\section*{Deprotection noise from a finite catalytic chain}

In a chemically amplified resist, exposure creates acid molecules, and during the post-exposure bake each acid removes protecting groups from the polymer one after another without being consumed. The sequence of deprotections made by one acid is its catalytic chain, and the chain ends when the acid is lost. Both the number of acids and the length of each chain are random. We derive the relative variance of the total number of deprotections, separate it into its sources, and find the conditions under which it has a floor that amplification cannot lower.

\subsection*{Premises and notation}

Angle brackets denote an average over identically prepared regions of resist, and the variance of a quantity $X$ is $\mathrm{Var}\,X=\langle X^2\rangle-\langle X\rangle^2$. The counting region is a column through the full thickness of the film. Let $M$ be the number of acids that the exposure creates in it, and let $n_i$ be the number of deprotections made by acid $i$. The total number of deprotections and its relative variance are
\begin{equation}
N=\sum_{i=1}^{M}n_i ,\qquad R=\frac{\mathrm{Var}\,N}{\langle N\rangle^2},
\label{eq:def}
\end{equation}
with $N=0$ when $M=0$. The relative standard deviation is $\sqrt{R}$. Each event is credited to the acid that makes it, so $N$ counts the deprotections by acids born in the column, wherever those events take place. If no acid crosses the sides of the column, $N$ is also the number of deprotections inside it.

The model has five premises.
\begin{enumerate}
\item[P1.] The number $M$ is Poisson distributed with mean $A>0$, so that $\langle M\rangle=\mathrm{Var}\,M=A$. No acid is created during the bake.
\item[P2.] An active acid makes a deprotection in a short time $dt$ with probability $k\,dt$, whatever its position and history. The event leaves the acid unchanged and has no effect on when it is lost. The rate $k$ is constant, which means that the temperature is fixed and the protected groups form a reservoir that is not depleted.
\item[P3.] An active acid is lost in a time $dt$ with probability $k_l\,dt$, where $k_l$ is constant. A lost acid does not return.
\item[P4.] The acids act independently: the chain lengths $n_i$ have the same distribution and are independent of one another and of $M$.
\item[P5.] The bake continues until every acid has been lost.
\end{enumerate}
Both $k$ and $k_l$ are positive rates per acid, with the dimension of inverse time. Their ratio is the pure number
\begin{equation}
c=\frac{k}{k_l}.
\label{eq:c}
\end{equation}

\subsection*{The chain of one acid}

An active acid has two possible next events, a deprotection or its loss. Let $Q(t)$ be the probability that neither has occurred after a time $t$. By P2 and P3, $Q(t+dt)=Q(t)[1-(k+k_l)\,dt]$, and with $Q(0)=1$ this gives $Q(t)=e^{-(k+k_l)t}$. The probability that the next event is a deprotection between $t$ and $t+dt$ is $Q(t)\,k\,dt$. By P5 there is no limit on the waiting time, so the probability that the next event is a deprotection is
\begin{equation}
p=\int_0^\infty k\,e^{-(k+k_l)t}\,dt=\frac{k}{k+k_l}=\frac{c}{1+c}.
\label{eq:p}
\end{equation}
The same integral with $k_l$ in place of the prefactor $k$ gives the probability that the next event is the loss, $1-p=1/(1+c)$.

After a deprotection the acid is in the state in which it started, so the same two probabilities govern the following event. A chain of length $n$ consists of $n$ deprotections followed by one loss. Multiplying the probabilities of these steps gives the geometric distribution
\begin{equation}
P(n)=(1-p)\,p^n=\frac{1}{1+c}\left(\frac{c}{1+c}\right)^n,\qquad n=0,1,2,\dots
\label{eq:geom}
\end{equation}
The count starts at zero, because an acid can be lost before its first deprotection. Since $p<1$, $P(n)$ decreases with $n$, and zero is the most probable chain length for every $c$.

To obtain the moments, form the generating function $g(s)=\langle s^n\rangle$. It is a geometric series, convergent for $|s|<1/p$:
\begin{equation}
g(s)=(1-p)\sum_{n=0}^{\infty}(ps)^n=\frac{1-p}{1-ps}=\frac{1}{1+c(1-s)}.
\label{eq:g}
\end{equation}
Differentiating $\langle s^n\rangle$ once and twice and setting $s=1$ gives $g'(1)=\langle n\rangle$ and $g''(1)=\langle n(n-1)\rangle$. The derivatives of the last form in Eq.~\eqref{eq:g} are
\begin{equation}
g'(s)=\frac{c}{[1+c(1-s)]^2},\qquad g''(s)=\frac{2c^2}{[1+c(1-s)]^3}.
\end{equation}
Hence $\langle n\rangle=c$ and $\langle n(n-1)\rangle=2c^2$. Adding the two gives the second moment, and subtracting $c^2$ from that gives the variance:
\begin{equation}
\langle n\rangle=c,\qquad \langle n^2\rangle=2c^2+c,\qquad \mathrm{Var}\,n=c^2+c .
\label{eq:moments}
\end{equation}
The ratio $c$ is therefore the mean chain length, which we also call the amplification. The relative variance of one chain is $1+1/c$, so its standard deviation exceeds its mean however large the amplification is made.

\subsection*{The sum over a Poisson number of acids}

First hold the number of acids fixed at $M$. The total $N$ is then a sum of $M$ independent terms with the same distribution, by P4. Their means add, and their independence makes their variances add as well:
\begin{equation}
\langle N\rangle_M=M\langle n\rangle,\qquad
\langle N^2\rangle_M=M\,\mathrm{Var}\,n+M^2\langle n\rangle^2 .
\label{eq:cond}
\end{equation}
The subscript marks an average at fixed $M$, and the second relation is the variance plus the square of the mean.

Next average over $M$. The first relation gives $\langle N\rangle=\langle M\rangle\langle n\rangle$. Averaging the second and subtracting $\langle N\rangle^2$ gives
\begin{equation}
\mathrm{Var}\,N=\langle M\rangle\,\mathrm{Var}\,n+\langle n\rangle^2\,\mathrm{Var}\,M .
\label{eq:total}
\end{equation}
The first term comes from the differences between chains, and the second from the fluctuation in the number of acids. By P1 both $\langle M\rangle$ and $\mathrm{Var}\,M$ equal $A$, and the two terms combine into a second moment:
\begin{equation}
\langle N\rangle=A\langle n\rangle,\qquad
\mathrm{Var}\,N=A\langle n^2\rangle,\qquad
R=\frac{1}{A}\,\frac{\langle n^2\rangle}{\langle n\rangle^2}.
\label{eq:compound}
\end{equation}
This step used P1 and P4 alone, so Eq.~\eqref{eq:compound} holds for any distribution of chain lengths with a positive mean and a finite second moment.

Inserting the geometric moments of Eq.~\eqref{eq:moments} gives $\langle N\rangle=Ac$ and $\mathrm{Var}\,N=Ac\,(1+2c)$. Under P1 to P5 the relative variance of the total number of deprotections is thus
\begin{equation}
\boxed{\,R=\frac{1}{A}\left(2+\frac{1}{c}\right)>\frac{2}{A}\,}
\label{eq:result}
\end{equation}

Three consequences follow. First, at fixed $A$ a larger amplification lowers $R$ toward $2/A$ but does not reach it. This floor is twice the relative variance $1/A$ of the acid count itself.

Second, the deprotections are not Poisson distributed. A Poisson count has a variance equal to its mean, whereas here
\begin{equation}
\frac{\mathrm{Var}\,N}{\langle N\rangle}=1+2c .
\label{eq:fano}
\end{equation}
Treating the $Ac$ deprotections as independent events would understate their variance by this factor.

Third, keeping the relative standard deviation at or below a target $\varepsilon$ requires
\begin{equation}
A\ge\frac{2+1/c}{\varepsilon^2}.
\label{eq:target}
\end{equation}
Raising $c$ from $1$ without limit lowers this requirement from $3/\varepsilon^2$ toward $2/\varepsilon^2$, a saving of less than one third. If $A$ is proportional to the exposure dose, the same bound applies to the saving in dose at a fixed noise target.

\subsection*{The origin of the factor 2}

A second derivation, organized by the time for which an acid is active, separates the sources of noise. Call this time $T$, and for the moment allow it any distribution with a positive mean and a finite second moment. By P2, the deprotections of an acid with a given $T$ form a Poisson process of rate $k$. Their number has mean $kT$ and variance $kT$, and hence second moment $kT+k^2T^2$. Averaging over $T$ gives
\begin{equation}
\langle n\rangle=k\langle T\rangle,\qquad
\langle n^2\rangle=k\langle T\rangle+k^2\langle T^2\rangle .
\label{eq:mixed}
\end{equation}
Substitution into Eq.~\eqref{eq:compound} yields a result that needs P1, P2 and P4 but neither P3 nor P5:
\begin{equation}
R=\frac{1}{A}\left(F+\frac{1}{\langle n\rangle}\right),\qquad
F=\frac{\langle T^2\rangle}{\langle T\rangle^2}=1+\frac{\mathrm{Var}\,T}{\langle T\rangle^2}.
\label{eq:general}
\end{equation}
We call $F$ the lifetime factor. Written out, $R$ has three parts:
\begin{equation}
R=\underbrace{\frac{1}{A}}_{\text{acid number}}
+\underbrace{\frac{1}{A}\,\frac{\mathrm{Var}\,T}{\langle T\rangle^2}}_{\text{lifetime spread}}
+\underbrace{\frac{1}{A\langle n\rangle}}_{\text{reaction counting}} .
\label{eq:three}
\end{equation}
The rate $k$ appears in the third part and in neither of the others. A faster reaction multiplies the mean yield of a short-lived acid and that of a long-lived acid by the same factor, so it leaves their relative difference unchanged.

The moments of $T$ follow from its survival probability $\Pr(T>t)$. Writing $T^j=\int_0^T j\,t^{j-1}dt$ and averaging gives
\begin{equation}
\langle T^j\rangle=\int_0^\infty j\,t^{j-1}\Pr(T>t)\,dt,\qquad j=1,2 .
\label{eq:surv}
\end{equation}
Under P3 and P5 the survival probability is $e^{-k_lt}$, so $\langle T\rangle=1/k_l$ and $\langle T^2\rangle=2/k_l^2$. Then $F=2$ and $\langle n\rangle=c$, and Eq.~\eqref{eq:general} reproduces Eq.~\eqref{eq:result}. One half of the floor $2/A$ is the shot noise of the acid number. The other half is the spread of an exponentially distributed lifetime, whose standard deviation equals its mean.

\subsection*{A bake of finite duration}

To find what the floor owes to P5, keep P1 to P4 and stop all reaction at a bake time $t_b$. The survival probability is now $e^{-k_lt}$ for $t<t_b$ and zero afterwards. With $x=k_lt_b$, Eq.~\eqref{eq:surv} gives, after an integration by parts for $j=2$,
\begin{equation}
\langle T\rangle=\frac{1-e^{-x}}{k_l},\qquad
\langle T^2\rangle=\frac{2\,[1-(1+x)e^{-x}]}{k_l^2}.
\end{equation}
The mean chain length is $\langle n\rangle=c\,(1-e^{-x})$, and Eq.~\eqref{eq:general} becomes
\begin{equation}
AR=F(x)+\frac{1}{c\,(1-e^{-x})},\qquad
F(x)=\frac{2\,[1-(1+x)e^{-x}]}{(1-e^{-x})^2}.
\label{eq:finite}
\end{equation}
For $x\to\infty$ this returns to Eq.~\eqref{eq:result}, so P5 is the limit $k_lt_b\to\infty$. For $x\to0$ the numerator and denominator of $F$ both behave as $x^2$, and $F\to1$: in this limit all acids work for the same time $t_b$. Between the limits,
\begin{equation}
2-F(x)=\frac{2e^{-x}\,(x-1+e^{-x})}{(1-e^{-x})^2}>0,
\end{equation}
because $e^{-x}>1-x$ for $x>0$. At any fixed finite $x$, a sufficiently large $c$ therefore brings $R$ below $2/A$. The floor $2/A$ belongs to chains that are ended by loss. The bound that survives when the bake cuts the chains short is $R>1/A$, which follows from Eq.~\eqref{eq:three}.

At fixed $c$, a shorter bake reduces the lifetime factor but increases the counting term. Differentiating Eq.~\eqref{eq:finite} gives
\begin{equation}
\frac{d(AR)}{dx}=\frac{e^{-x}}{(1-e^{-x})^2}\left[2x\coth\frac{x}{2}-4-\frac{1}{c}\right].
\end{equation}
The function $x\coth(x/2)$ starts from $2$ at $x\to0$ and grows without bound. It rises monotonically, since its derivative $(\sinh x-x)/[2\sinh^2(x/2)]$ is positive. The bracket thus changes sign once, from negative to positive, and $R$ has a single minimum at the root $x_*$ of
\begin{equation}
x_*\coth\frac{x_*}{2}=2+\frac{1}{2c}.
\label{eq:opt}
\end{equation}

\subsection*{Evaporation as the loss mechanism}

An evaporating acid must first reach the free surface, so its chance of being lost depends on its position. To connect this loss to the rate $k_l$, keep P1, P2, P4 and P5, and replace P3 by a transport model. The film occupies $0\le z\le L$, and each acid is born at a uniformly distributed height $z$. It diffuses with a constant coefficient $D$ and is reflected at the substrate, $z=0$. At the free surface, $z=L$, the outward flux is $h$ times the local acid concentration, where $h$ is a constant transfer velocity. Evaporated acid does not return.

Let $S(z,t)$ be the probability that an acid born at $z$ is still in the film at time $t$. It obeys the backward Kolmogorov equation of this diffusion process, with $S(z,0)=1$:
\begin{equation}
\frac{\partial S}{\partial t}=D\frac{\partial^2S}{\partial z^2},\qquad
\left.\frac{\partial S}{\partial z}\right|_{0}=0,\qquad
-D\left.\frac{\partial S}{\partial z}\right|_{L}=h\,S(L,t).
\label{eq:back}
\end{equation}
By Eq.~\eqref{eq:surv}, the lifetime moments for a given birth height are $T_1(z)=\int_0^\infty S\,dt$ and $T_2(z)=\int_0^\infty 2tS\,dt$. Integrate the differential equation over time, once as it stands and once after multiplying by $2t$. Since $S$ decays to zero, the left sides become $-1$ and, by parts, $-2T_1$:
\begin{equation}
D\,T_1''=-1,\qquad D\,T_2''=-2T_1 .
\label{eq:ode}
\end{equation}
Primes here denote derivatives with respect to $z$, and both functions inherit the boundary conditions of $S$. The condition at the substrate gives $T_1'=-z/D$, and the condition at the surface then gives $T_1(L)=L/h$. Hence
\begin{equation}
T_1(z)=\frac{L}{h}+\frac{L^2-z^2}{2D}.
\label{eq:T1}
\end{equation}

Let an overbar denote the average over birth height, so that $\overline{z^2}=L^2/3$ and $\overline{z^4}=L^4/5$. The mean lifetime is $\overline{T_1}$, and we define the loss rate of this model as its inverse:
\begin{equation}
\frac{1}{k_l}=\langle T\rangle=\frac{L}{h}\left(1+\frac{\beta}{3}\right),\qquad \beta=\frac{hL}{D}.
\label{eq:kl}
\end{equation}
The Biot number $\beta$ is the ratio of the diffusion time $L^2/D$ to the escape time $L/h$. With this definition of $k_l$, Eq.~\eqref{eq:mixed} shows that $c=k/k_l$ is still the mean chain length.

The second moment can be found without solving for $T_2$. Use the first of Eqs.~\eqref{eq:ode}, integrate by parts twice, and then use the second:
\begin{equation}
\int_0^L T_2\,dz=-D\int_0^L T_2\,T_1''\,dz=-D\int_0^L T_1\,T_2''\,dz=2\int_0^L T_1^2\,dz .
\end{equation}
The boundary term, proportional to $T_2T_1'-T_1T_2'$, vanishes at both ends because the two functions satisfy the same boundary conditions. Thus $\langle T^2\rangle=2\,\overline{T_1^2}$. From Eq.~\eqref{eq:T1}, the variance of $T_1$ over birth height is
\begin{equation}
\overline{T_1^2}-\left(\overline{T_1}\right)^2=\frac{1}{4D^2}\left(\frac{L^4}{5}-\frac{L^4}{9}\right)=\frac{L^4}{45D^2}=\frac{L^2}{h^2}\,\frac{\beta^2}{45}.
\end{equation}
Dividing $\langle T^2\rangle$ by the square of Eq.~\eqref{eq:kl} gives the lifetime factor $F=2+\Delta$, and Eq.~\eqref{eq:general} becomes
\begin{equation}
R=\frac{1}{A}\left(2+\frac{1}{c}+\Delta\right),\qquad
\Delta=\frac{2\beta^2}{5\,(3+\beta)^2}.
\label{eq:evap}
\end{equation}
The correction $\Delta$ rises from $0$ at $\beta\to0$ toward $2/5$ at $\beta\to\infty$. It is positive, so the bound $R>2/A$ holds at every Biot number when the bake runs to completion. In the limit $\beta\to0$ of fast mixing across the film, Eq.~\eqref{eq:evap} reduces to Eq.~\eqref{eq:result} with $k_l=h/L$.

\subsection*{Numerical illustration: triflic acid lost by evaporation}

Take a model film in which the catalyst is triflic acid, the loss is by evaporation, and the mean chain length is $c=20$. We assume a thickness $L=25$~nm, a diffusion coefficient $D=100$~nm$^2$/s, a transfer velocity $h=1$~nm/s, and a mean acid density after exposure of 0.01~nm$^{-3}$. The counting column has a square cross section with an assumed side of 20~nm. The results below belong to this model and are not measured properties of triflic acid or of a resist.

Density times volume gives $A=100$ acids. The Biot number is $\beta=0.25$, and Eq.~\eqref{eq:kl} gives a mean lifetime of 27.1~s, or $k_l=0.0369$~s$^{-1}$. The stated chain length then corresponds to $k=ck_l=0.738$~s$^{-1}$. The correction $\Delta$ in Eq.~\eqref{eq:evap} amounts to 0.12\% of $2+1/c$. The remaining figures omit it and use the constant loss rate of P3.

By Eqs.~\eqref{eq:geom} and \eqref{eq:moments}, a single chain has a standard deviation of 20.5 events about its mean of 20, and 4.76\% of the acids evaporate before making any deprotection. The column yields on average $\langle N\rangle=2000$ deprotections, with a standard deviation of 286. Equation~\eqref{eq:result} gives
\begin{equation}
R=\frac{2+1/c}{A}=0.0205,\qquad \sqrt{R}=14.32\,\% .
\end{equation}
The floor is $\sqrt{2/A}=14.14\,\%$, and the acid count by itself fluctuates by $1/\sqrt{A}=10.00\,\%$. In Eq.~\eqref{eq:three}, acid number and lifetime spread each supply 48.8\% of the variance, and reaction counting supplies 2.4\%. Treating the deprotections as independent would predict a relative standard deviation of 2.24\%, with a variance too small by the factor $1+2c=41$ of Eq.~\eqref{eq:fano}.

Doubling the amplification lowers $\sqrt{R}$ to 14.23\%, whereas doubling the number of acids lowers it to 10.12\%. For a target of $\varepsilon=5\,\%$, Eq.~\eqref{eq:target} requires a mean of 820 acids, and unlimited amplification would reduce that requirement to 800.

Finally, keep $A$, $k$ and $k_l$ fixed and stop the bake at the minimum given by Eq.~\eqref{eq:opt}, which lies at $x_*=0.388$, or $t_b=10.5$~s. Equation~\eqref{eq:finite} then gives $\sqrt{R}=11.33\,\%$, below the floor of the completed bake, while the mean chain length falls from 20 to 6.43. If instead the bake runs until all the acid has evaporated, no amplification brings the relative standard deviation of this column below 14.14\%.

Compared with a completed bake, one stopped near $x_*$ gives less noise, as the figure shows by plotting $\sqrt{R}$ from Eq.~\eqref{eq:finite} against $x=k_lt_b$ for $A=100$ and $c=5$, 20 and 200. Each curve levels off above the floor $\sqrt{2/A}$ for a long bake, dips below it as a shorter bake cuts the lifetime spread, and rises again when reaction counting takes over. A larger amplification makes the minimum deeper and moves it to a shorter bake, but no curve reaches the acid-number limit $1/\sqrt{A}$.

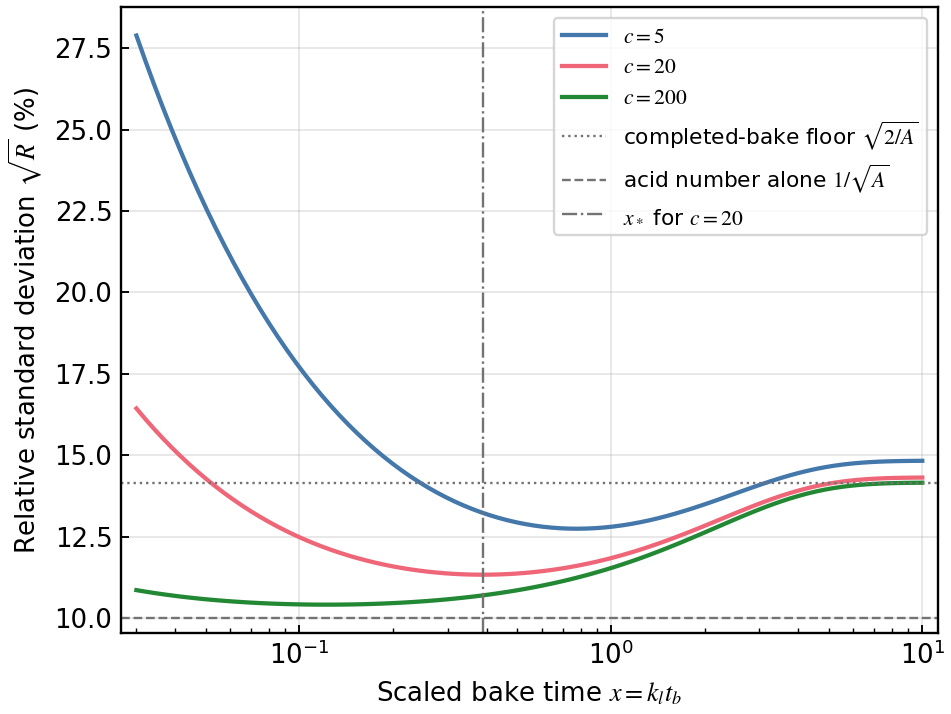

